# Why electron resets stop polarising equally coupled nuclei

Two nuclear spins and one electron suffice to show how dark states stop nuclear polarisation. The same counting then gives the limit for an enriched MOS dot modelled as 30 equally coupled $^{29}$Si nuclei.

## Model and conventions

All spin operators are dimensionless. The collective nuclear spin is $\mathbf J=\sum_k\mathbf I_k$, with quantum numbers $J$ and $M$, and the polarisation is $P=2\langle J_z\rangle/N$. The $N$ spin-1/2 nuclei start in the maximally mixed state.

Each cycle resets the electron to $|\uparrow\rangle$ and then lets it interact with the nuclei for a time $\tau$ under the resonant flip-flop Hamiltonian

$$H=\frac A2\left(S_+J_-+S_-J_+\right).$$

The model contains no other interaction. Since $J_\pm$ commute with $\mathbf J^2$, so does $H$. A cycle can therefore change $M$ but not $J$.

The state $|\uparrow\rangle|J,J\rangle$ is dark: $S_+|\uparrow\rangle=0$ and $J_+|J,J\rangle=0$, so $H$ annihilates it. For $M<J$, the Hamiltonian couples $|\uparrow\rangle|J,M\rangle$ to $|\downarrow\rangle|J,M+1\rangle$, and the transfer probability per cycle is

$$q_{J,M}=\sin^2\!\left[\frac{A\tau}{2\hbar}\sqrt{J(J+1)-M(M+1)}\right].$$

We take $\tau$ such that $q_{J,M}\ne0$ for every $M<J$. Each multiplet then climbs to $M=J$ and stops there.

## Two nuclei, solved in closed form

Two spins form a triplet ($J=1$) and a singlet ($J=0$). The initial state gives each of the four states probability 1/4. The singlet is dark from the start.

Both triplet steps, $M=-1\to0$ and $M=0\to1$, have the same square root, $\sqrt2$. They share the probability

$$q=\sin^2\!\left(\frac{A\tau}{\sqrt2\,\hbar}\right),\qquad r=1-q.$$

The two outcomes of a step leave the electron in orthogonal states. Resetting the electron therefore leaves no coherence between different $M$, and populations are enough. After $n$ cycles,

$$p_{-1}=\frac{r^n}{4},\qquad p_0=\frac{r^n+nq\,r^{n-1}}{4},\qquad p_1=\frac34-p_{-1}-p_0.$$

For $N=2$ the polarisation is $P=p_1-p_{-1}$, so

$$P(n)=\frac34-\frac{3r^n+nq\,r^{n-1}}{4}.$$

For $0<q\le1$ this tends to $3/4$. The missing quarter is the singlet population, which no number of resets can reach.

For numbers, take an assumed coupling $A$ = 4 × 10⁻¹⁰ eV and an assumed interaction time $\tau$ = 2 × 10⁻⁶ s. The transfer probability is $q$ = 0.574, and the model gives:

| Cycles $n$ | Polarisation $P(n)$ |
|---|---|
| 1 | 0.287 |
| 2 | 0.491 |
| 5 | 0.716 |
| Limit | 0.750 |

The coupling and the time set the rate of approach. They do not enter the limit.

## From two nuclei to N

Take $N$ even. The number of independent multiplets with spin $J$ is the number of product states with $M=J$ minus the number with $M=J+1$:

$$d_J=\binom{N}{N/2-J}-\binom{N}{N/2-J-1}.$$

Each multiplet has $2J+1$ equally likely initial states, so the probability of $J$ is $(2J+1)d_J/2^N$. Every multiplet ends at $M=J$, which gives

$$P_N=\frac{\langle 2J\rangle}{N}=\frac{\langle 2J+1\rangle-1}{N}.$$

To find the mean, sum $(2J+1)^2d_J$ by parts. Because $(2J+1)^2-(2J-1)^2=8J$,

$$2^N\langle2J+1\rangle=\binom{N}{N/2}+8\sum_{J=1}^{N/2}J\binom{N}{N/2+J}.$$

The remaining sum telescopes through

$$2J\binom{N}{N/2+J}=N\left[\binom{N-1}{N/2+J-1}-\binom{N-1}{N/2+J}\right],$$

and equals $\frac N4\binom{N}{N/2}$. The final polarisation for any even $N$ is therefore

$$P_N=\frac1N\left[\frac{2N+1}{2^N}\binom{N}{N/2}-1\right].$$

Setting $N=2$ returns $3/4$, in agreement with the cycle-by-cycle solution.

For large $N$, Stirling's formula gives $2^{-N}\binom{N}{N/2}\simeq\sqrt{2/(\pi N)}$. The term $-1/N$ falls faster than $1/\sqrt N$, so the leading form is

$$P_N\simeq\sqrt{\frac{8}{\pi N}}.$$

## Comparison

| $N$ | $P_N$ from the finite sum | $\sqrt{8/(\pi N)}$ |
|---|---|---|
| 2 | 0.750 | 1.13 |
| 30 | 0.260 | 0.291 |
| 400 | 0.0773 | 0.0798 |

At $N=2$ the leading form exceeds 1, which no polarisation can do, so the finite formula is needed there. At $N$ = 30 the leading form lies 11.9 percent above the finite result.

The final polarisation $P_N$ is plotted against the number of nuclei $N$ on logarithmic axes, with the finite formula for even $N$ joined by a smooth curve and shown beside its leading form. Both fall as $N$ grows, and the leading form approaches the finite result from above. Only at the smallest $N$ does the leading form cross the line of full polarisation.

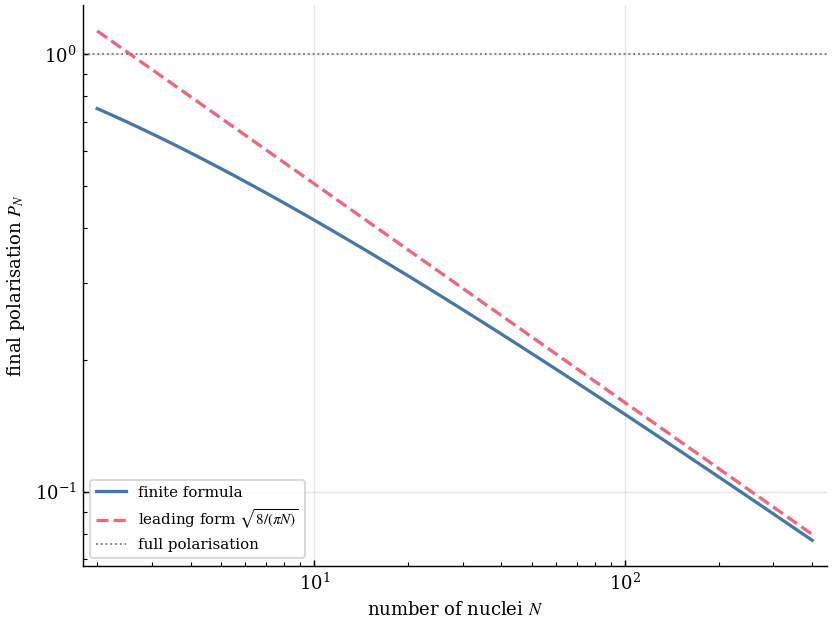

The mean of $M$ starts at zero and ends at $\langle J\rangle=NP_N/2$. Since each electron flip raises $M$ by one, the 30-nucleus dot absorbs on average 3.91 flips before it goes dark. Full polarisation would require an average of 15. Further resets of the same kind leave the dark states unchanged, so they cannot close this gap.